APPENDIX. STATIC PERMITTIVITY OF ICE WITH IONIC MAJORITY CARRIERS

1. Model and conventions

Each oxygen atom has four neighbours at distance r, along arms with unit vectors b_a (a = 1 to 4) that form a regular tetrahedron. The ice rules put one proton on each bond, near one of its two ends, and two protons near each oxygen. All arrangements that obey the rules are given equal energy in zero field. Defects are taken to be so dilute that they move protons without affecting the count of arrangements.

The hexagonal cell has edges a = √(8/3) r and c = 8r/3 and holds four molecules, so their number density is

n = 3√3/(8r³).

There are two kinds of carrier: ionic defects (H₃O⁺ and OH⁻) with charges ±e_i, and Bjerrum defects (a D defect is a bond with two protons, an L defect a bond with none) with charges ±e_B. An H₃O⁺ ion leaves the proton of each bond it crosses at the leading end; a D defect leaves it at the trailing end. If a D defect follows an ion along the same path, the bonds are restored and one proton charge has been carried. Hence e_i + e_B = e.

The configuration vector Ω records this memory. It is the sum over bonds, per unit volume, of r/2 times the unit vector from the bond centre towards the proton. With current densities J_i and J_B,

dΩ/dt = J_i/e_i − J_B/e_B.

Let the free energy per volume be ΦΩ²/2. An H₃O⁺ ion then feels the force e_i E − ΦΩ and a D defect e_B E + ΦΩ. For the defects of opposite charge both terms change sign. With partial conductivities σ_i and σ_B, and no coupling between the two flows,

J_i = σ_i (E − ΦΩ/e_i),
J_B = σ_B (E + ΦΩ/e_B).

Define A = σ_i/e_i − σ_B/e_B and D = σ_i/e_i² + σ_B/e_B². For a uniform field with time factor exp(iωt), and electrodes that pass both currents,

Ω = A E/(ΦD + iω),
(J_i + J_B)/E = σ_i + σ_B − A²Φ/(ΦD + iω).

The term linear in iω at low frequency is iωA²/(ΦD²). The static permittivity ε_s is defined as the limit of the real part of the relative permittivity for ω → 0, and ε_∞ is the part that does not come from defect motion. Therefore

ε_s − ε_∞ = A²/(ε₀ΦD²).   (1)

It remains to find Φ.

The numerical case is a model of KOH-doped ice at 250 K. Its assumed parameters are r = 0.28 nm, e_i = 0.6 e, σ_i/σ_B = 50 and ε_∞ = 3.

2. Wrong attempt: independent dipoles

This section contains an error, and its result is wrong.

A molecule has six orientations, with dipole directions n̂_j along the positive and negative axes of a cube. Let q be the mean of n̂. For small q, the distribution of largest entropy is, to first order,

p_j = (1 + 3 q·n̂_j)/6.

The attempt treats the molecules as independent and takes the entropy per molecule as

S = k(ln 6 − 3q²/2).   (2)

To connect q with Ω, assign half of each bond to each of its two molecules. Let c_a = +1 if the proton of arm a is near the molecule and −1 if it is at the far end. Then n̂ = (√3/4) Σ c_a b_a, and the molecule contributes −(r/4) Σ c_a b_a = −r n̂/√3. Thus

Ω = −n r q/√3.   (3)

Setting 3nkTq²/2 equal to ΦΩ²/2 gives

Φ_wrong = 9kT/(n r²) = 8√3 kTr = 13.9 kTr.

Equation (1) then yields ε_s − ε_∞ = 67.2 and ε_s = 70.2. Both values are wrong.

3. The symptom

At q = 0, equation (2) gives 6^N arrangements for N molecules. But N molecules share 2N bonds, and each bond has two places for its proton. Even before two protons per oxygen are demanded, there are no more than 2^(2N) = 4^N arrangements. The attempt counts more states than the protons can have.

4. The faulty line

The fault is equation (2). It lets neighbouring molecules both place a proton on their common bond, or both leave it empty. The transport equations, the density and equation (3) are sound.

5. Mended derivation

Start again from the six orientations, whose entropy per molecule is k(ln 6 − 3q²/2), and now require the two ends of every bond to match.

Since c_a = √3 n̂·b_a, its mean on arm a is m_a = √3 q·b_a. Take M equivalent bonds. At one end, a fraction (1 + m_a)/2 of the arms carry a near proton; at the other end, a fraction (1 − m_a)/2 do. If the two sets are placed at random, the probability that they complement each other on every bond is one over the number of ways to choose M(1 + m_a)/2 bonds out of M. For large M this is exp[−M h(m_a)], where

h(m) = −[(1 + m)/2] ln[(1 + m)/2] − [(1 − m)/2] ln[(1 − m)/2]
     = ln 2 − m²/2 + terms of fourth order.

Following Pauling, the matches of different groups of bonds are treated as independent, which leaves out correlations around closed rings. Each molecule owns half of four bonds, and Σ (q·b_a)² = 4q²/3. The matching therefore lowers the entropy per molecule by

(k/2) Σ h(m_a) = k(2 ln 2 − q²).

The corrected entropy is

S = k(ln 6 − 3q²/2) − k(2 ln 2 − q²)
  = k[ln(3/2) − q²/2].   (4)

At q = 0 the number of arrangements is (3/2)^N, which respects the bound of section 3. The coefficient of q² is one third of that in equation (2): under the ice rules, a given mean orientation costs less entropy.

Setting nkTq²/2 equal to ΦΩ²/2 and using equation (3),

Φ = 3kT/(n r²) = (8/√3) kTr = 4.62 kTr.   (5)

With equation (1), the result is

ε_s − ε_∞ = √3 (σ_i/e_i − σ_B/e_B)² / [8ε₀kTr (σ_i/e_i² + σ_B/e_B²)²].   (6)

At a fixed ratio σ_i/σ_B, and with r and the charges fixed, this varies as 1/T. Its two limits are

ionic defects alone: ε_s − ε_∞ = e_i²/(ε₀Φ),
Bjerrum defects alone: ε_s − ε_∞ = e_B²/(ε₀Φ).

In the ionic case A is positive, so the static Ω points along E. By equation (3), the mean molecular direction q then points against the field.

6. Size of the error

For the model of KOH-doped ice, with ionic majority carriers:

Quantity | Wrong attempt | Mended
Φ/(kTr) | 13.9 | 4.62
ε_s − ε_∞ | 67.2 | 201
ε_s | 70.2 | 204

The slip makes ε_s − ε_∞ too small by a factor of 3, whatever the ratio of the conductivities, because Φ enters equation (1) as 1/Φ. In ε_s itself the shortfall is 134, or 65.7 % of the mended value. The relaxation time 1/(ΦD) also comes out too short by a factor of 3.

The Bjerrum carriers still matter in this model: ionic defects alone would give ε_s − ε_∞ = 234, compared with 201 for the assumed conductivity ratio.

The mended ε_s − ε_∞ is compared with that of the wrong attempt as σ_i/σ_B varies, at 250 K with r = 0.28 nm and e_i = 0.6 e held fixed. Both curves run from a lower plateau, where Bjerrum defects carry the current, to a higher one, where ionic defects do. In between they fall to zero at σ_i/σ_B = e_i/e_B = 1.5, where A vanishes and the currents leave no net Ω.

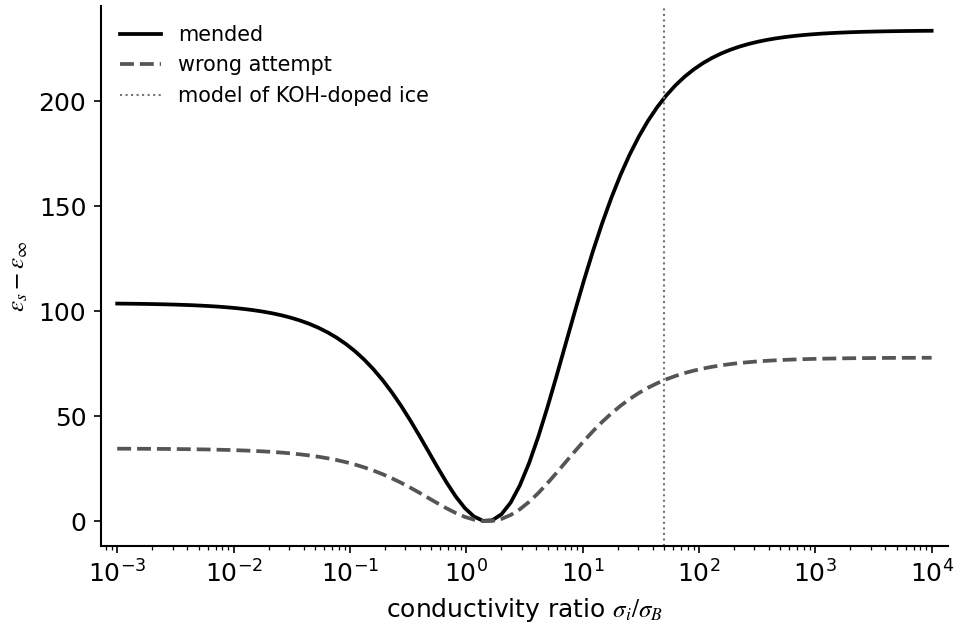

